\section*{Appendix: Critical screening for abrasive redeposition during cleaning}

\subsection*{Premises and conventions}

A spherical abrasive particle of radius $R$ is suspended in a cleaning liquid above a flat wafer, and $h$ is the gap between the two surfaces at their closest point. The interaction energy $U(h)$ is measured from infinite separation, and a positive pressure is repulsive. SI units are used. The elementary charge is $q$, the base of the natural logarithm is $\mathrm{e}$, and the thermal energy is $k_BT$. The results hold under six premises.

\begin{enumerate}
\item[(P1)] The liquid is a continuum of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. It contains an ideal solution of monovalent point ions, with bulk number density $n$ of each sign, which follow the Boltzmann distribution in the mean potential $\psi$.
\item[(P2)] Both surfaces are smooth and uniformly charged. The surface potentials $\psi_p$ of the isolated particle and $\psi_w$ of the isolated wafer, measured from the bulk liquid, are nonzero, have the same sign and do not depend on $n$.
\item[(P3)] The double layers are combined in the weak-overlap approximation: the potential inside the gap is the sum of the far-field tails of the two isolated layers, and the pressure is taken to second order in that potential.
\item[(P4)] The van der Waals attraction is nonretarded and pairwise additive. Its strength across the liquid is a Hamaker constant $A>0$ that does not depend on $n$. The total interaction is the sum of this attraction and the double-layer repulsion.
\item[(P5)] Curvature is treated in the Derjaguin approximation, which keeps the leading order in the ratios of the gap and of the screening length to $R$. The energy that follows from (P3)--(P5) is adopted as the model at every gap.
\item[(P6)] The particles diffuse independently, with a constant diffusion coefficient $D$, across a stagnant layer $0<h<\delta$. At $h=\delta$ they are in equilibrium with a stirred bath of particle number density $\rho_\infty$, and at $h=0$ they are captured permanently. The transport is steady.
\end{enumerate}

\subsection*{The isolated double layer}

Let $z$ be the distance from a flat charged surface, and let $y=q\psi/k_BT$. By (P1) the cation and anion densities are $n\mathrm{e}^{-y}$ and $n\mathrm{e}^{y}$, so the charge density is $-2qn\sinh y$. Poisson's equation becomes
\begin{equation}
\frac{d^2y}{dz^2}=\kappa^2\sinh y,\qquad \kappa^2=\frac{2nq^2}{\varepsilon k_BT},
\label{eq:pb}
\end{equation}
which defines the screening constant $\kappa$ and the screening length $1/\kappa$. We multiply by $dy/dz$ and integrate, using the fact that $y$ and its slope vanish in the bulk. This gives $(dy/dz)^2=2\kappa^2(\cosh y-1)=4\kappa^2\sinh^2(y/2)$. The root for which $|y|$ decreases away from the surface is $dy/dz=-2\kappa\sinh(y/2)$.

The derivative of $\ln|\tanh(y/4)|$ with respect to $y$ is $1/[2\sinh(y/2)]$, so this logarithm falls linearly in $z$ with slope $-\kappa$. For a surface at potential $\psi_i$, where $i$ stands for $p$ or $w$,
\begin{equation}
\tanh\frac{y}{4}=\gamma_i\,\mathrm{e}^{-\kappa z},\qquad
\gamma_i=\tanh\frac{q\psi_i}{4k_BT}.
\label{eq:gc}
\end{equation}
At large $\kappa z$ the hyperbolic tangent on the left tends to its argument, and the far-field tail is $y=4\gamma_i\mathrm{e}^{-\kappa z}$.

\subsection*{Interaction of two flat surfaces}

Place the wafer at $z=0$ and a flat surface of the particle material at $z=h$. The pressure between them, relative to the bulk, is the excess osmotic pressure of the ions minus the Maxwell tension $\tfrac12\varepsilon(d\psi/dz)^2$. With the definition of $\kappa$ in Eq.~\eqref{eq:pb},
\begin{equation}
P=2nk_BT\left[\cosh y-1-\frac{1}{2\kappa^2}\left(\frac{dy}{dz}\right)^2\right].
\label{eq:stress}
\end{equation}
The derivative of the bracket with respect to $z$ is $(dy/dz)(\sinh y-\kappa^{-2}d^2y/dz^2)$, which vanishes by Eq.~\eqref{eq:pb}. The pressure may therefore be evaluated at any plane in the gap.

Following (P3), we write $y=y_w+y_p$ with $y_w=4\gamma_w\mathrm{e}^{-\kappa z}$ and $y_p=4\gamma_p\mathrm{e}^{-\kappa(h-z)}$. The slope is then $\kappa(y_p-y_w)$. To second order in $y$, Eq.~\eqref{eq:stress} gives
\begin{equation}
P=nk_BT\left[(y_w+y_p)^2-(y_p-y_w)^2\right]
=64\,nk_BT\,\gamma_p\gamma_w\,\mathrm{e}^{-\kappa h}.
\label{eq:pressure}
\end{equation}
The double-layer energy per unit area is the work done against this pressure in bringing the surfaces in from infinity:
\begin{equation}
w_{\mathrm{dl}}(h)=\int_h^\infty P(H)\,dH
=\frac{64\,nk_BT\,\gamma_p\gamma_w}{\kappa}\,\mathrm{e}^{-\kappa h}.
\label{eq:wdl}
\end{equation}

By (P4), two volume elements a distance $s$ apart, one in each body, have the energy $-A\,dV_1\,dV_2/(\pi^2s^6)$; this fixes the convention for $A$. Consider an element at distance $\zeta$ from the opposite half-space, and divide that half-space into rings of radius $r$ at normal distance $z$ from the element. The sum over the rings and over all elements behind a unit area is
\begin{equation}
w_{\mathrm{vdW}}(h)=-\frac{A}{\pi^2}\int_h^\infty d\zeta\int_\zeta^\infty dz\int_0^\infty\frac{2\pi r\,dr}{(r^2+z^2)^3}
=-\frac{A}{12\pi h^2}.
\label{eq:wvdw}
\end{equation}
The three integrations, from the innermost outward, give $\pi/(2z^4)$, $\pi/(6\zeta^3)$ and $\pi/(12h^2)$.

\subsection*{The sphere--plate energy}

Under (P5) the sphere is divided into rings about its axis, and each ring interacts with the wafer as a flat element at the local gap $H=h+r^2/(2R)$. The area of a ring is $2\pi r\,dr=2\pi R\,dH$, and the integration over $H$ extends to infinity. Hence
\begin{equation}
U(h)=2\pi R\int_h^\infty\left[w_{\mathrm{dl}}(H)+w_{\mathrm{vdW}}(H)\right]dH
=R\left[Z\,\mathrm{e}^{-\kappa h}-\frac{A}{6h}\right],
\label{eq:U}
\end{equation}
where
\begin{equation}
Z=\frac{128\pi nk_BT\,\gamma_p\gamma_w}{\kappa^2}
=64\pi\varepsilon\left(\frac{k_BT}{q}\right)^2\gamma_p\gamma_w.
\label{eq:Z}
\end{equation}
The second form follows from Eq.~\eqref{eq:pb}, and the ion density has cancelled in it. The constant $Z$ has the dimension of a force. By (P2) it is positive and independent of $n$, so a change of ion density changes Eq.~\eqref{eq:U} through $\kappa$ alone.

\subsection*{The critical screening constant}

Introduce the reduced gap $x=\kappa h$ and the reduced screening $\lambda=A\kappa/(6Z)$, both positive. Then
\begin{equation}
U=RZ\,u(x),\qquad
u(x)=\mathrm{e}^{-x}-\frac{\lambda}{x}=\frac{x\mathrm{e}^{-x}-\lambda}{x}.
\label{eq:u}
\end{equation}
The sign of the energy is the sign of $x\mathrm{e}^{-x}-\lambda$. The function $x\mathrm{e}^{-x}$ vanishes at $x=0$ and at infinity. Its derivative $(1-x)\mathrm{e}^{-x}$ changes sign once, at $x=1$, where the function takes its greatest value $1/\mathrm{e}$. Three cases follow.

If $\lambda<1/\mathrm{e}$, the energy is positive on an interval that contains $x=1$, and a particle arriving from the bulk must climb above its initial energy. If $\lambda=1/\mathrm{e}$, the energy is zero at $x=1$ and negative at every other gap, so that $x=1$ is a maximum of height zero. If $\lambda>1/\mathrm{e}$, the energy is negative at every finite gap. The top of the repulsive barrier therefore falls to zero at
\begin{equation}
\kappa h=1,\qquad \kappa=\kappa_c=\frac{6Z}{\mathrm{e}A}.
\label{eq:kc}
\end{equation}
The radius multiplies both terms of Eq.~\eqref{eq:U} and does not enter $\kappa_c$. In terms of this threshold, $\lambda=\kappa/(\mathrm{e}\kappa_c)$.

Solving the definition of $\kappa$ for $n$ and inserting Eqs.~\eqref{eq:Z} and \eqref{eq:kc} gives the critical ion density
\begin{equation}
n_c=\frac{\varepsilon k_BT\,\kappa_c^2}{2q^2}
=\frac{(384\pi)^2}{2\,\mathrm{e}^2}\,
\frac{\varepsilon^3(k_BT)^5\,\gamma_p^2\gamma_w^2}{q^6A^2}.
\label{eq:nc}
\end{equation}
In the limit of small surface potentials $\gamma_i\to q\psi_i/(4k_BT)$, and $n_c$ becomes proportional to $\psi_p^2\psi_w^2/A^2$.

\subsection*{Position and height of the barrier}

The slope of the reduced energy is
\begin{equation}
u'(x)=\frac{\lambda-x^2\mathrm{e}^{-x}}{x^2},
\label{eq:slope}
\end{equation}
so stationary points satisfy $x^2\mathrm{e}^{-x}=\lambda$. The left side of this condition has the derivative $x(2-x)\mathrm{e}^{-x}$. It rises from zero to $4/\mathrm{e}^2$ at $x=2$ and then falls back to zero. For $\lambda<4/\mathrm{e}^2$ there are thus two roots, $x_b<2<x_s$. The slope is negative between them and positive outside them, which makes $x_b$ the barrier top and $x_s$ a secondary minimum.

The square root of the stationarity condition can be written as $(-x/2)\,\mathrm{e}^{-x/2}=-\sqrt{\lambda}/2$. The Lambert function $W$ is defined by $W(t)\,\mathrm{e}^{W(t)}=t$, and its principal branch $W_0\ge-1$ selects the smaller root. At either root $\lambda/x=x\mathrm{e}^{-x}$, so that $u=(1-x)\mathrm{e}^{-x}$. The position and height of the top are
\begin{equation}
x_b=-2W_0\!\left(-\frac{\sqrt{\lambda}}{2}\right),\qquad
U_b=RZ\,(1-x_b)\,\mathrm{e}^{-x_b}.
\label{eq:top}
\end{equation}
The height vanishes at $x_b=1$, where the stationarity condition gives $\lambda=1/\mathrm{e}$, in agreement with Eq.~\eqref{eq:kc}.

Since $u'(x_b)=0$, the shift of the top does not contribute to the first derivative of its height with respect to $\lambda$. That derivative is $\partial u/\partial\lambda=-1/x_b$, and therefore
\begin{equation}
\frac{dU_b}{d\kappa}=-\frac{RA}{6x_b}<0 .
\label{eq:dUb}
\end{equation}
The barrier decreases monotonically with screening. At the threshold $x_b=1$ and $RA\kappa_c/6=RZ/\mathrm{e}$, so to first order in the distance from the threshold
\begin{equation}
U_b\simeq\frac{RZ}{\mathrm{e}}\left(1-\frac{\kappa}{\kappa_c}\right).
\label{eq:linear}
\end{equation}

At $\kappa_c$ the top is level with the bulk, but it still lies above the secondary minimum, whose energy $U_s=RZ(1-x_s)\mathrm{e}^{-x_s}$ is negative because $x_s>2$. The two stationary points merge in an inflection point at $x=2$ when $\lambda=4/\mathrm{e}^2$, that is, at
\begin{equation}
\kappa_*=\frac{24Z}{\mathrm{e}^2A}=\frac{4}{\mathrm{e}}\,\kappa_c .
\label{eq:kstar}
\end{equation}
The energy at that point is $-RZ/\mathrm{e}^2$. For $\kappa>\kappa_*$ Eq.~\eqref{eq:slope} is positive everywhere, and the force is attractive at every gap.

\subsection*{The redeposition flux}

Let $\rho(h)$ be the number density of particles, and let $j$ be their flux, counted positive toward the wafer. By the Einstein relation the mobility is $D/k_BT$. Diffusion and drift together give
\begin{equation}
j=D\left(\frac{d\rho}{dh}+\frac{\rho}{k_BT}\frac{dU}{dh}\right)
=D\,\mathrm{e}^{-U/k_BT}\frac{d}{dh}\left(\rho\,\mathrm{e}^{U/k_BT}\right).
\label{eq:flux}
\end{equation}
In the steady state of (P6), particle conservation makes $j$ independent of $h$. Equilibrium with the bath means that $\rho\,\mathrm{e}^{U/k_BT}=\rho_\infty$ at $h=\delta$. Capture means that $\rho\to0$ as $h\to0$, and since $U\to-\infty$ there, the product $\rho\,\mathrm{e}^{U/k_BT}$ vanishes too. We multiply Eq.~\eqref{eq:flux} by $\mathrm{e}^{U/k_BT}$ and integrate across the layer to obtain
\begin{equation}
j=\frac{j_0}{S},\qquad j_0=\frac{D\rho_\infty}{\delta},
\label{eq:j}
\end{equation}
with the retardation factor
\begin{equation}
S=\frac{1}{\delta}\int_0^\delta\mathrm{e}^{U/k_BT}\,dh
=\frac{1}{\kappa\delta}\int_0^{\kappa\delta}\mathrm{e}^{Bu(x)}\,dx,\qquad
B=\frac{RZ}{k_BT}.
\label{eq:S}
\end{equation}
For $U=0$ the factor is unity, so $j_0$ is the diffusion-limited flux of particles that feel no surface force. We call redeposition \emph{rapid} when $j\ge j_0$. At each fixed gap $\partial U/\partial\kappa=-RZh\,\mathrm{e}^{-\kappa h}$ is negative; hence $S$ decreases and the flux increases with screening.

Consider first $\kappa\ge\kappa_c$. The energy is then nowhere positive, and $S<1$. The energy also exceeds its van der Waals part, so that $U/k_BT>-\ell/h$ with $\ell=AR/(6k_BT)$. The substitution $t=\delta/h$ turns the average of $\mathrm{e}^{-\ell/h}$ over the layer into the exponential integral $E_2(\ell/\delta)$, where $E_2(a)=\int_1^\infty t^{-2}\mathrm{e}^{-at}\,dt$. The two bounds on $S$ give
\begin{equation}
1<\frac{j}{j_0}<\frac{1}{E_2(\ell/\delta)}\qquad(\kappa\ge\kappa_c).
\label{eq:bounds}
\end{equation}
Redeposition is thus rapid at and above the critical screening, and the flux lies between two limits that do not depend on $\kappa$. This includes the range $\kappa_c\le\kappa<\kappa_*$, in which a local maximum of the energy survives.

Consider next $\kappa<\kappa_c$, and let $\kappa\delta>1$. The top, at $x_b<1$, then lies inside the layer and is the global maximum of $u$. The stationarity condition reduces its curvature $u''=\mathrm{e}^{-x}-2\lambda/x^3$ to $-\mathrm{e}^{-x_b}(2-x_b)/x_b$. Laplace's method replaces $u$ by its quadratic expansion about the top and evaluates the resulting Gaussian integral. For $B\to\infty$ at fixed $\lambda$ and $\kappa\delta$ it yields
\begin{equation}
S\simeq\frac{1}{\kappa\delta}
\left[\frac{2\pi x_b\,\mathrm{e}^{x_b}}{B\,(2-x_b)}\right]^{1/2}
\exp\frac{U_b}{k_BT}.
\label{eq:laplace}
\end{equation}
Both $B$ and the positive height $U_b$ are proportional to $R$, so $S$ grows without bound as the radius increases. Below $\kappa_c$, sufficiently large particles are therefore held back. Together with Eq.~\eqref{eq:bounds}, this shows that $\kappa_c$ is the smallest screening constant at which the model gives rapid redeposition for every particle radius.

The plot below shows $j/j_0$, from quadrature of Eq.~\eqref{eq:S}, against $\kappa/\kappa_c$ for radii of $25$, $50$ and $100\,\mathrm{nm}$, with the temperature, surface potentials, permittivity, Hamaker constant and layer thickness held at the values of the numerical illustration that follows. At and above $\kappa_c$ all three curves are nearly flat and lie slightly above $j_0$. Well below $\kappa_c$ the flux drops steeply as the screening weakens, and the larger the particle, the steeper the drop and the closer to $\kappa_c$ it begins.

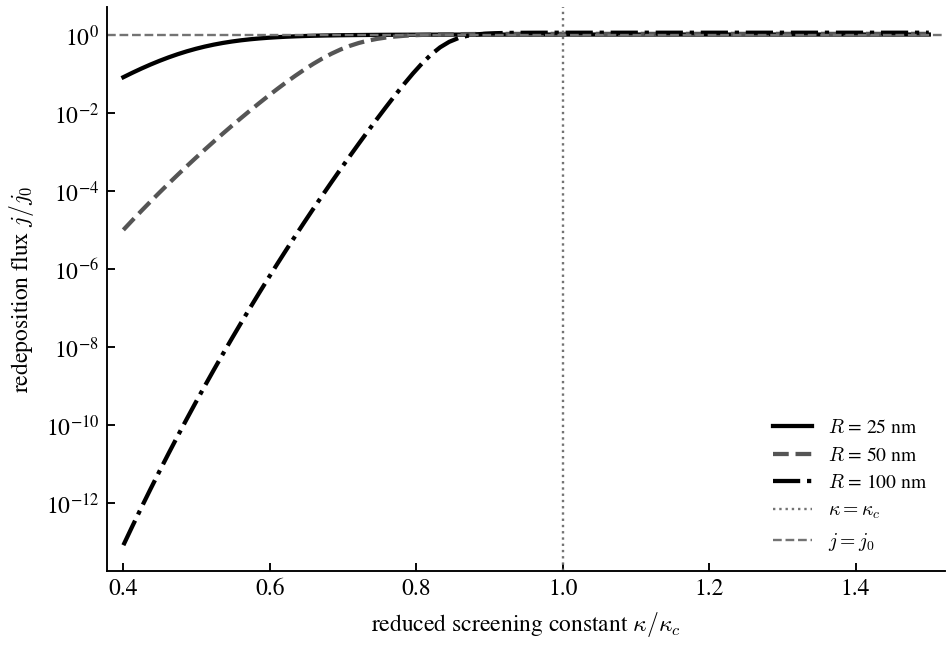

\subsection*{Numerical illustration: silica on oxide in dilute ammonia}

Take a model silica particle of radius $R=50\,\mathrm{nm}$ above a model oxide film at $T=298\,\mathrm{K}$. The bath holds ammonia at a total concentration $c_a=100\,\mathrm{mol\,m^{-3}}$ and particles at a density $\rho_\infty=10^{8}\,\mathrm{cm^{-3}}$. The following parameters are assumed: surface potentials $\psi_p=-30\,\mathrm{mV}$ and $\psi_w=-20\,\mathrm{mV}$, a Hamaker constant $A=10^{-20}\,\mathrm{J}$, a relative permittivity $\varepsilon_r=78$, a viscosity $\eta=0.001\,\mathrm{Pa\,s}$, a stagnant layer of thickness $\delta=1000\,\mathrm{nm}$, and an ammonia ionisation constant $K_b=0.02\,\mathrm{mol\,m^{-3}}$. All the results below belong to this model.

Equations~\eqref{eq:gc} and \eqref{eq:Z} give $\gamma_p=-0.284$, $\gamma_w=-0.192$ and $Z=5.00 \times 10^{-12}\,\mathrm{N}$, so that $B=60.8$. With $N_A$ the Avogadro constant, Eqs.~\eqref{eq:kc} and \eqref{eq:nc} give
\begin{equation}
\frac{1}{\kappa_c}=0.906\,\mathrm{nm},\qquad
\frac{n_c}{N_A}=112\,\mathrm{mol\,m^{-3}}.
\label{eq:numbers}
\end{equation}

In the salt-free bath the ions are taken to come from the equilibrium $\mathrm{NH_3+H_2O\rightleftharpoons NH_4^++OH^-}$, with the self-ionisation of water omitted. Both ions then have the same concentration $c_0$, and the law of mass action reads $c_0^2=K_b(c_a-c_0)$. Its positive root is
\begin{equation}
c_0=\frac{\sqrt{K_b^2+4K_bc_a}-K_b}{2}=1.40\,\mathrm{mol\,m^{-3}}.
\label{eq:ammonia}
\end{equation}
The screening length is $8.09\,\mathrm{nm}$, which gives $\kappa R=6.18$ and places the bath below the critical screening. The barrier height is $37.4\,k_BT$. Quadrature of Eq.~\eqref{eq:S} gives $S=1.90 \times 10^{13}$, and the asymptotic form \eqref{eq:laplace} gives $1.83 \times 10^{13}$. With the Stokes--Einstein coefficient $D=k_BT/(6\pi\eta R)=4.37 \times 10^{-12}\,\mathrm{m^2\,s^{-1}}$, the reference flux is $j_0=4.37 \times 10^{4}\,\mathrm{cm^{-2}\,s^{-1}}$.

Now let an inert monovalent salt be carried into the bath at concentration $c_s$. It shares no ion with the ammonia equilibrium, so by the ideality in (P1) it leaves $c_0$ unchanged, and $n/N_A=c_0+c_s$. The table follows from Eqs.~\eqref{eq:top}, \eqref{eq:j} and \eqref{eq:S}, with $h_b=x_b/\kappa$. Its first row is the salt-free bath, and its last row refers to the inflection point at $\kappa_*$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\kappa/\kappa_c$ & $n/N_A$ ($\mathrm{mol\,m^{-3}}$) & $h_b$ (nm) & $U_b/k_BT$ & $j/j_0$\\
\hline
$0.112$ & $1.40$ & $1.84$ & $37.4$ & $5.28 \times 10^{-14}$\\
$1/2$ & $28.0$ & $1.03$ & $14.8$ & $7.60 \times 10^{-4}$\\
$3/4$ & $63.0$ & $0.934$ & $6.36$ & $0.837$\\
$1$ & $112$ & $0.906$ & $0$ & $1.10$\\
$4/\mathrm{e}$ & $242$ & $1.23$ & $-8.23$ & $1.10$\\
\hline
\end{tabular}
\end{center}

For this radius the flux already exceeds half of $j_0$ at $\kappa=3\kappa_c/4$. At $\kappa_c$ the secondary minimum lies at a gap of $3.18\,\mathrm{nm}$ and is $4.55\,k_BT$ deep. The flux ratio there, $1.0955$, lies between the limits $1$ and $1.0962$ set by Eq.~\eqref{eq:bounds} with $\ell=20.3\,\mathrm{nm}$. The model bath reaches the critical screening at an added salt concentration of $111\,\mathrm{mol\,m^{-3}}$, which raises the redeposition flux from $2.3 \times 10^{-9}\,\mathrm{cm^{-2}\,s^{-1}}$ to $4.8 \times 10^{4}\,\mathrm{cm^{-2}\,s^{-1}}$.